\section*{Pippard attenuation and electron-limited lattice conductivity}

\textbf{Result.} A longitudinal wave (speed $s$, wavenumber $q$, $\omega=sq$) crosses a free-electron metal with electron density $n$, mass $m$, mass density $\rho$ and mean free path $l=v_F\tau$. For $s\ll v_F$ and $q\ll k_F$ its energy decays in time at the rate $\Gamma$ and along the path with the coefficient $\alpha=\Gamma/s$:
\begin{equation}
\Gamma=\frac{nm}{\rho\tau}\,[P(x)-1],\quad P=\frac{x^2\arctan x}{3(x-\arctan x)},\quad x=ql. \label{pip}
\end{equation}
The limits are
\begin{equation}
P-1\to\tfrac{4}{15}x^2\ (x\ll1),\qquad P-1\to\tfrac{\pi}{6}x-\left(\tfrac43-\tfrac{\pi^2}{12}\right)\ (x\gg1). \label{lim}
\end{equation}
The leading term at $x\gg1$ gives $\Gamma=A\omega$ with $A=\pi nmv_F/(6\rho s)$. If phonons scatter from equilibrium electrons alone and $k_BT$ is far below the zone-boundary phonon energy, this branch conducts
\begin{equation}
\kappa_g=\frac{\zeta(3)\,k_B^3T^2}{\pi^2 s\hbar^2A}. \label{kap}
\end{equation}

\textbf{Question.} A model single-crystal wiring metal has the assumed values $n=$ 80 nm$^{-3}$, $\rho=$ 9 g/cm$^3$, $s=$ 5000 m/s, $l=$ 1000 nm and the free-electron mass. How do $\alpha$ at 100 MHz and $\kappa_g$ at 4 K respond if (a) $l$ falls to a tenth, (b) $T$ doubles at fixed $l$, (c) $n$ doubles? All other inputs stay fixed.

\textbf{Reasoning.} The sound wave has $x=$ 0.126; a phonon with $\hbar\omega=k_BT$ has $x=$ 105.

(a) At small $x$, $\alpha\propto l$, so $\alpha$ falls tenfold. At large $x$ the leading damping is independent of $l$, but the constant in \eqref{lim} lowers it as $l$ shrinks. Thus $\kappa_g$ rises slightly, by a fraction of order $1/x$, where $x$ is now 10.5 for the thermal phonon.

$x=ql$ is varied through $l$, with $\omega$ and all other inputs fixed, in the plot of the full damping $\Gamma$ divided by its leading large-$x$ form $A\omega$. The vertical lines mark the sound wave at 100 MHz and the phonon with $\hbar\omega=k_BT$ at 4 K, both for $l=$ 1000 nm. The sound wave lies on the rise proportional to $l$, the thermal phonon on the plateau just below the limit.

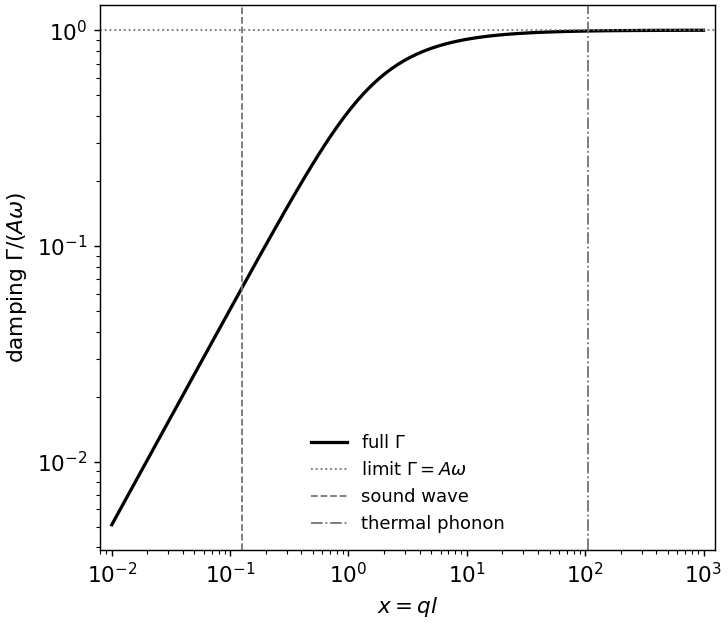

(b) $\alpha$ stays; $\kappa_g\propto T^2$ quadruples.

(c) Since $v_F\propto n^{1/3}$, $\alpha$ grows by $2^{4/3}$ and $\kappa_g$ falls by the same factor.

\textbf{Calculation.} With the full $\Gamma$ of \eqref{pip}, the starting values are $\alpha=$ 10.5 m$^{-1}$ and $\kappa_g=$ 0.0708 W/(m\,K). The changes multiply them by:

\begin{tabular}{lcc}
Change & $\alpha$ & $\kappa_g$\\
(a) $l/10$ & 0.100 & 1.04\\
(b) $2T$ & 1 & 3.99\\
(c) $2n$ & 2.52 & 0.397
\end{tabular}

\textbf{Proof.} Let the lattice velocity be $u\propto e^{i(qz-\omega t)}$, and let $\mu$ be the cosine between electron velocity and $q$. Write $f=f_0+(-\partial f_0/\partial\varepsilon)\psi$. Collisions relax $f$ towards local equilibrium moving with the lattice; $F$ is the electric force on an electron:
\begin{equation}
(-i\omega+iqv_F\mu)\psi-Fv_F\mu=-\frac{\psi-\langle\psi\rangle-mv_F\mu u}{\tau}.
\end{equation}
Charge neutrality makes the mean electron velocity $u$, so continuity gives $\langle\psi\rangle=mv_F^2u/(3s)$. Put $\psi=\langle\psi\rangle+\chi$ and $F'=F-iq\langle\psi\rangle$. To leading order in $s/v_F$,
\begin{equation}
(1+ix\mu)\chi=mv_Fu\left(P\mu+\tfrac{ix}{3}\right),\qquad P=1+\frac{\tau F'}{mu}.
\end{equation}
The condition $\langle\chi\rangle=0$ yields $P$ in \eqref{pip}.

Collisions transfer no mean momentum, because electrons and lattice drift together. The lattice therefore feels the force density $-nF$, whose part in phase with $u$ is $-nF'=-(nm/\tau)(P-1)u$. Dividing the mean power loss $nm(P-1)|u|^2/(2\tau)$ by the wave energy density $\rho|u|^2/2$ gives $\Gamma$.

For the conductivity, kinetic theory with $y=\hbar\omega/k_BT$ gives
\begin{equation}
\kappa_g=\frac{k_B}{6\pi^2s}\left(\frac{k_BT}{\hbar}\right)^3\int_0^\infty\frac{y^4e^y}{(e^y-1)^2}\,\frac{dy}{\Gamma}.
\end{equation}
Inserting $\Gamma=Ak_BTy/\hbar$ leaves $\int_0^\infty y^3e^y(e^y-1)^{-2}dy=6\zeta(3)$, which proves \eqref{kap}.